## The levels and where they meet

**Lecturer:** Take two orthonormal states $|1\rangle$ and $|2\rangle$ and the Hamiltonian

$$H(g)=\begin{pmatrix}E_1&0\\0&E_2\end{pmatrix}+g\begin{pmatrix}V_{11}&V_{12}\\V_{12}^*&V_{22}\end{pmatrix}.$$

There are three premises. The unperturbed energies are real, with $D=E_2-E_1>0$. The matrix $V$ is Hermitian and independent of the dimensionless parameter $g$. The coupling $V_{12}$ is not zero. I abbreviate

$$\delta=V_{22}-V_{11},\qquad w=|V_{12}|,\qquad \Omega=\sqrt{\delta^2+4w^2}.$$

We want to know for which $g$ the Rayleigh–Schrödinger series of the lower level converges, and how its coefficients behave at high order.

**Student:** For real $g$ this is a Hermitian matrix with two finite, real eigenvalues. What could make a series for them diverge?

**Lecturer:** A power series converges in a disc of the complex plane, so we have to examine complex $g$ too. The product of the off-diagonal elements is then $g^2w^2$, with $g^2$ and not $|g|^2$. Split off half the trace by writing $H=m\,\mathbb 1+N$, where

$$m(g)=\frac{E_1+E_2}{2}+g\,\frac{V_{11}+V_{22}}{2},\qquad N(g)=\begin{pmatrix}-\tfrac12(D+g\delta)&gV_{12}\\gV_{12}^*&\tfrac12(D+g\delta)\end{pmatrix}.$$

Multiplying out gives $N^2=\tfrac14Q\,\mathbb 1$ with the polynomial $Q$ below. Since $N$ is traceless, its two eigenvalues are opposite, and those of $H$ are

$$E_\pm(g)=m(g)\pm\tfrac12\sqrt{Q(g)},\qquad Q(g)=(D+g\delta)^2+4g^2w^2.\tag{1}$$

The levels meet where $Q=0$. As a sum of two squares, $Q$ factorises:

$$Q=[D+g(\delta+2iw)]\,[D+g(\delta-2iw)].$$

Its zeros are therefore

$$g_\pm=-\frac{D}{\delta\pm2iw}.\tag{2}$$

For their polar form define a positive number $R$ and an angle $\theta$ by

$$R=\frac D\Omega,\qquad \cos\theta=-\frac\delta\Omega,\qquad \sin\theta=\frac{2w}\Omega.\tag{3}$$

Because $w>0$, we can take $0<\theta<\pi$. Then $-(\delta\pm2iw)=\Omega e^{\mp i\theta}$, so $g_\pm=Re^{\pm i\theta}$, and

$$Q=\Omega^2(g-g_+)(g-g_-).\tag{4}$$

**Student:** So the levels never meet at a real $g$. Why should the real spectrum care about these two points?

**Lecturer:** For real $g$ the two brackets in (4) are complex conjugates, and the gap is

$$E_+-E_-=\Omega\,|g-g_+|=\Omega\sqrt{(g-R\cos\theta)^2+R^2\sin^2\theta}.\tag{5}$$

The real gap is thus $\Omega$ times the distance from $g$ to the complex zero. It is smallest at $g=R\cos\theta$, the real part of $g_\pm$, where it equals $\Omega R\sin\theta=D\sin\theta$. This minimum is the avoided crossing, and the imaginary part of $g_\pm$ sets its width in $g$.

## Why the meeting points are singular

**Student:** A degeneracy need not be a singularity. The matrix $\mathrm{diag}(g,-g)$ is degenerate at $g=0$, and its eigenvalues $\pm g$ are analytic.

**Lecturer:** In your example the squared gap is $4g^2$, which has a double zero and hence an analytic square root. Our zeros are simple, because $g_+-g_-=2iR\sin\theta\neq0$. From (4) and (3), $Q'(g_+)=2i\Omega^2R\sin\theta=4iDw$, so near $g_+$

$$E_+-E_-=2\sqrt{iDw\,(g-g_+)}\;\bigl[1+O(g-g_+)\bigr].$$

Carry $g$ once round a small circle centred on $g_+$. The argument of $g-g_+$ grows by $2\pi$, the root changes sign, and $E_+$ and $E_-$ are exchanged. A second circuit restores them. That is a square-root branch point, and the same reasoning holds at $g_-$.

The eigenvectors also differ from those of your example. At $g_+$ we have $D+g_+\delta=-2iwg_+$, so

$$N(g_+)=g_+\begin{pmatrix}iw&V_{12}\\V_{12}^*&-iw\end{pmatrix}.$$

This matrix is not zero, but its square vanishes because $Q(g_+)=0$. It therefore has rank one, and $H(g_+)$ has a single independent eigenvector, $(V_{12},-iw)^{\mathsf T}$. At $g_-$ the same holds with $i$ replaced by $-i$. A parameter value at which two eigenvalues and their eigenvectors coalesce is called an exceptional point.

**Student:** And if I switch off the coupling? Formula (2) still gives $-D/\delta$ when $\delta\neq0$.

**Lecturer:** Then $Q=(D+g\delta)^2$ has a double zero, as in your example. The levels are $E_1+gV_{11}$ and $E_2+gV_{22}$, they cross without a singularity, and each series stops at first order. The premise $w>0$ excludes this case.

## The radius of convergence

**Student:** You have been diagonalising a matrix. Perturbation theory is a recursion that never takes a square root. How do you know that it produces the Taylor series of (1)?

**Lecturer:** Run the recursion. It seeks formal power series

$$E=\sum_{n=0}^\infty c_ng^n,\qquad |\psi\rangle=|1\rangle+\chi(g)\,|2\rangle,$$

with $c_0=E_1$ and $\chi(0)=0$, that satisfy $H|\psi\rangle=E|\psi\rangle$ order by order. Put $u=E-E_1-gV_{11}$. The two components of the equation are

$$u=gV_{12}\chi,\qquad gV_{12}^*+(D+g\delta-u)\chi=0.$$

The first shows that $u$ starts at order $g^2$, so $c_1=V_{11}$. Multiply the second by $gV_{12}$ and use the first:

$$Du=-g^2w^2-g\delta\,u+u^2.$$

Comparing powers of $g$ gives $c_2=-w^2/D$ and, for $n\ge3$,

$$Dc_n=-\delta\,c_{n-1}+\sum_{k=2}^{n-2}c_kc_{n-k},$$

where the sum is empty for $n=3$. The next two coefficients are $c_3=w^2\delta/D^2$ and $c_4=w^2(w^2-\delta^2)/D^3$.

Since $D\neq0$, each coefficient is fixed by the earlier ones, and the formal solution is unique. Now the quadratic equation for $u$ is the characteristic equation of $H$. Its root $E_-$, taken with $\sqrt{Q(0)}=D$, is analytic near $g=0$ and begins with $E_1+gV_{11}$. The Taylor coefficients of $E_-$ therefore obey the same recursion from the same start, and the two series coincide.

**Student:** Then I accept that the exceptional points can limit the series. You still have to show that nothing limits it sooner, and that it cannot get past them.

**Lecturer:** Set $x=g/R$. By (4), $Q=D^2(1-2x\cos\theta+x^2)$, and so

$$E_-(g)=m(g)-\frac D2f(x),\qquad f(x)=\bigl(1-xe^{-i\theta}\bigr)^{1/2}\bigl(1-xe^{i\theta}\bigr)^{1/2}.\tag{6}$$

Both roots are principal values, so $f(0)=1$. The function $f$ is analytic in the plane cut along the two rays $x=te^{\pm i\theta}$, $t\ge1$. These rays do not enter the disc $|x|<1$, so by Taylor's theorem the series converges for $|g|<R$.

Suppose its radius were larger. Then the series of $f$ would define a function analytic at $x=e^{i\theta}$, and by the identity theorem the square of that function would still be $Q/D^2$. The zeros of the square of an analytic function have even order, whereas this zero of $Q$ is simple. The contradiction shows that the radius of convergence is

$$R=\frac{D}{\sqrt{(V_{22}-V_{11})^2+4|V_{12}|^2}}.\tag{7}$$

Since $E_+=2m-E_-$ and $m$ is linear in $g$, the upper level has the coefficients $-c_n$ for $n\ge2$ and the same radius.

## The coefficients at high order

**Student:** A radius tells me little about any particular coefficient. Can you give me $c_n$ without running through all the earlier orders?

**Lecturer:** Expand both factors of (6) by the binomial theorem and collect $x^n$. The terms with indices $k$ and $n-k$ have conjugate phases, which combine into cosines. For $n\ge2$, where $m$ does not contribute,

$$c_n=-\frac{D}{2}\,\frac{(-1)^n}{R^n}\sum_{k=0}^n\binom{1/2}{k}\binom{1/2}{n-k}\cos[(n-2k)\theta].\tag{8}$$

**Student:** I can evaluate that, but I cannot see any power of $n$ in it.

**Lecturer:** For that we turn it into an integral along the cuts. By Cauchy's formula, the coefficient of $x^n$ in $f$ is

$$f_n=\frac1{2\pi i}\oint\frac{f(x)}{x^{n+1}}\,dx,$$

taken counterclockwise round a small circle about the origin. Enlarge the contour until it consists of arcs of a circle of radius $L$ and two hairpins wrapped round the cuts. Since $|f|\le1+|x|$, the arcs contribute at most $(1+L)/L^n$, which tends to zero as $L\to\infty$ for $n\ge2$. The small turns round the branch points contribute nothing in the limit, because $f$ is bounded there.

Along the ray $x=te^{i\theta}$ the first factor of $f$ equals $-i\sqrt{t-1}$ on the counterclockwise side, which is traversed outward. It equals $+i\sqrt{t-1}$ on the other side, which is traversed inward. The second factor is continuous across this ray and equals

$$h(t)=\bigl(1-te^{2i\theta}\bigr)^{1/2}.$$

The jump $-2i\sqrt{t-1}\,h(t)$, divided by $2\pi i$, makes this hairpin contribute $-e^{-in\theta}J_n/\pi$, with $J_n$ the integral below. The other hairpin gives the complex conjugate. Using $c_n=-\tfrac12Df_nR^{-n}$, we get

$$c_n=\frac{D}{\pi R^n}\,\mathrm{Re}\bigl[e^{-in\theta}J_n\bigr],\qquad J_n=\int_1^\infty\frac{\sqrt{t-1}\;h(t)}{t^{n+1}}\,dt.\tag{9}$$

**Student:** Now you will say that large $n$ favours $t$ near 1 and replace $h(t)$ by $h(1)$. I want a bound on what that throws away.

**Lecturer:** Start with the value itself. We have $1-e^{2i\theta}=2\sin\theta\,e^{i(\theta-\pi/2)}$, and this phase lies between $-\pi/2$ and $\pi/2$. The principal root is therefore

$$h(1)=\sqrt{2\sin\theta}\;e^{-i\varphi},\qquad \varphi=\frac\pi4-\frac\theta2.$$

For $t\ge1$,

$$|h(t)|^4=(t-1)^2+4t\sin^2\theta\ge4\sin^2\theta.$$

Since $|h'|=1/(2|h|)$, integration from 1 to $t$ gives

$$|h(t)-h(1)|\le\frac{t-1}{2\sqrt{2\sin\theta}}.$$

Both the term we keep and this bound lead to Euler's beta integral. With the substitution $t=1/s$ it reads

$$\int_1^\infty\frac{(t-1)^{a-1}}{t^{n+1}}\,dt=B(a,n+1-a)=\frac{\Gamma(a)\,\Gamma(n+1-a)}{\Gamma(n+1)},\qquad 0<a<n+1.$$

The term we keep in $J_n$ is $h(1)\,B(\tfrac32,n-\tfrac12)$. The remainder has modulus at most $B(\tfrac52,n-\tfrac32)/(2\sqrt{2\sin\theta})$. By $\Gamma(z+1)=z\Gamma(z)$, the second beta function is $3/(2n-3)$ times the first. Insert this in (9) and use $\Gamma(\tfrac32)=\sqrt\pi/2$. For every $n\ge2$,

$$c_n=D\sqrt{\frac{\sin\theta}{2\pi}}\;\frac{\Gamma(n-\frac12)}{\Gamma(n+1)}\;\frac{\cos(n\theta+\varphi)+\epsilon_n}{R^n},\qquad |\epsilon_n|\le\frac{3}{4(2n-3)\sin\theta}.\tag{10}$$

By Stirling's formula, the ratio of gamma functions is $n^{-3/2}[1+O(1/n)]$. At fixed $\theta$ and large $n$ we thus have

$$c_n=D\sqrt{\frac{\sin\theta}{2\pi}}\;n^{-3/2}R^{-n}\left[\cos\!\left(n\theta+\frac\pi4-\frac\theta2\right)+O\!\left(\frac1n\right)\right].\tag{11}$$

Each factor has its source in (9). The distance of the exceptional points from the origin gives $R^{-n}$. Their arguments $\pm\theta$ give the cosine. The factor $\sqrt{t-1}$, which expresses the order of the branch points, gives $n^{-3/2}$.

**Student:** Your bound has $\sin\theta$ in the denominator. For a narrow avoided crossing it could be useless.

**Lecturer:** It is small when $n\sin\theta\gg1$. Since $\sin\theta=\mathrm{Im}\,g_+/R$, a crossing that is narrower relative to $R$ requires a higher order before (10) guarantees the cosine form. The error is also added to the cosine. Near a zero of the cosine, a small $\epsilon_n$ need not mean a small relative error in $c_n$.

**Student:** And on the circle $|g|=R$ itself? The radius leaves that undecided.

**Lecturer:** Equation (11) decides it. On that circle the terms are bounded by a constant times $n^{-3/2}$, which is summable. The series therefore converges absolutely and uniformly on the closed disc, and by continuity its sum there is $E_-$. For $|g|>R$ it diverges. If the Hamiltonian of interest is $H(1)$, the series converges precisely when $R\ge1$, that is, when

$$(V_{22}-V_{11})^2+4|V_{12}|^2\le D^2.\tag{12}$$

In that case the coefficients fall to zero. For $R<1$ the factor $R^{-n}$ outgrows $n^{3/2}$, and they are unbounded.

## The ionic–covalent crossing in a model of NaCl

**Lecturer:** Take a two-state model of the NaCl molecule with the nuclei fixed at a distance $r$. Let $|1\rangle$ be the covalent configuration of neutral Na and Cl, and $|2\rangle$ the ionic configuration Na⁺Cl⁻. We assume that they are orthonormal.

The unperturbed Hamiltonian describes the separated fragments, with $E_1=0$ and an assumed energy $D$ = 1.5 eV for transferring the electron. The perturbation is their interaction, fully switched on at $g=1$. We assume $V_{11}=0$, the point-charge attraction $V_{22}=-e^2/(4\pi\varepsilon_0r)$ with $e$ the elementary charge, and a coupling $w$ = 0.05 eV independent of $r$. All the numbers that follow belong to this model.

**Student:** Then $w/D$ is 0.0333, and the second-order energy is −1.67 meV at every distance. With so weak a coupling I would expect convergence everywhere.

**Lecturer:** Condition (12) contains the diagonal difference as well. The diagonal elements of $H(1)$ cross at

$$r_c=\frac{e^2}{4\pi\varepsilon_0D},$$

which is 9.600 Å, and we can write $\delta=-Dr_c/r$. Since $D>2w$, condition (12) becomes

$$r\ge r_*=\frac{r_c}{\sqrt{1-4w^2/D^2}},$$

with $r_*$ = 9.621 Å. The series built on the separated fragments therefore diverges at the crossing distance and at every shorter one. Take one distance on each side and evaluate (1), (2) and (3):

| $r$ (Å) | $\delta$ (eV) | $R$ | $\theta$ (rad) | $\mathrm{Re}\,g_+$ | $\mathrm{Im}\,g_+$ | $E_-(1)$ (eV) |
|---|---|---|---|---|---|---|
| 12 | −1.20 | 1.246 | 0.0831 | 1.241 | 0.103 | −0.0081131 |
| 8 | −1.80 | 0.8321 | 0.0555 | 0.8308 | 0.0462 | −0.30807 |

Next compare the coefficients from (8) with the leading term of (11), and form the partial sums $S_n=c_0+\dots+c_n$ at $g=1$:

| $r$ (Å) | $n$ | $c_n$ (eV) | leading term of (11) (eV) | $S_n$ (eV) |
|---|---|---|---|---|
| 12 | 30 | −1.47 × 10⁻⁶ | −1.43 × 10⁻⁶ | −0.0081091 |
| 12 | 60 | 6.34 × 10⁻¹⁰ | 5.95 × 10⁻¹⁰ | −0.0081131 |
| 12 | 100 | −4.75 × 10⁻¹⁴ | −4.62 × 10⁻¹⁴ | −0.0081131 |
| 8 | 30 | −0.201 | −0.160 | −1.32 |
| 8 | 60 | −9.49 | −10.9 | −93.6 |
| 8 | 100 | 1.37 × 10⁴ | 1.36 × 10⁴ | 8.31 × 10⁴ |

The leading term has the sign of the coefficient in each row. At $n=100$ it differs from $c_n$ by 2.6 percent at the longer distance and by 0.96 percent at the shorter. At 12 Å the partial sums settle on the eigenvalue, and at 8 Å they run away from it.

**Student:** Yet (1) gives a gap at $g=1$ of 0.316 eV at the longer distance and 0.316 eV at the shorter. The two are nearly equal. How can one series converge and the other fail?

**Lecturer:** By (5), the gap at $g=1$ is $\Omega$ times the distance of the exceptional points from $g=1$. Convergence depends on their distance from $g=0$. At 12 Å that distance is 1.246, so $g=1$ lies inside the disc of convergence. At 8 Å, raising $g$ from 0 to 1 takes the levels through an avoided crossing at $g$ = 0.8308, where the gap shrinks to 0.0832 eV. The two exceptional points beside that crossing limit the disc to the radius 0.8321, and $g=1$ lies outside it.

Equation (5) ties the real gap to the exceptional points, and the plot shows this gap against $g$ at both distances, with $D$ = 1.5 eV and $w$ = 0.05 eV. Each curve has its minimum at $R\cos\theta$, which almost coincides with the marked radius $R$ because $\theta$ is small. The two gaps are nearly equal at $g=1$, but at 12 Å the avoided crossing and the edge of the disc still lie ahead, whereas at 8 Å both have been passed.

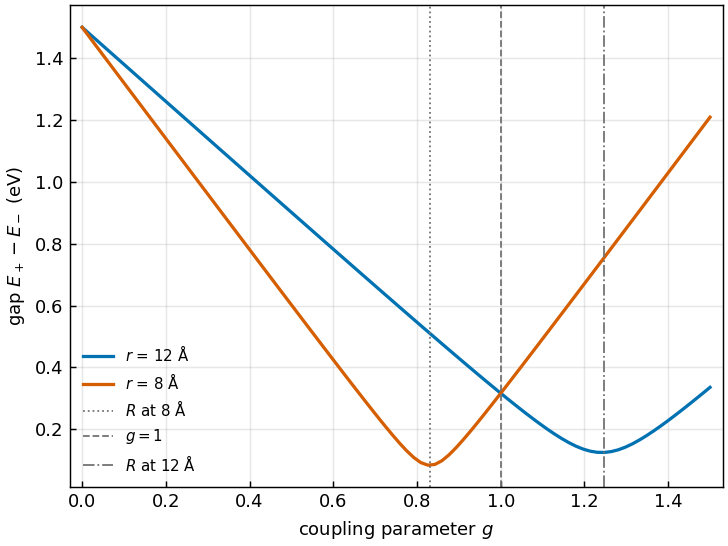

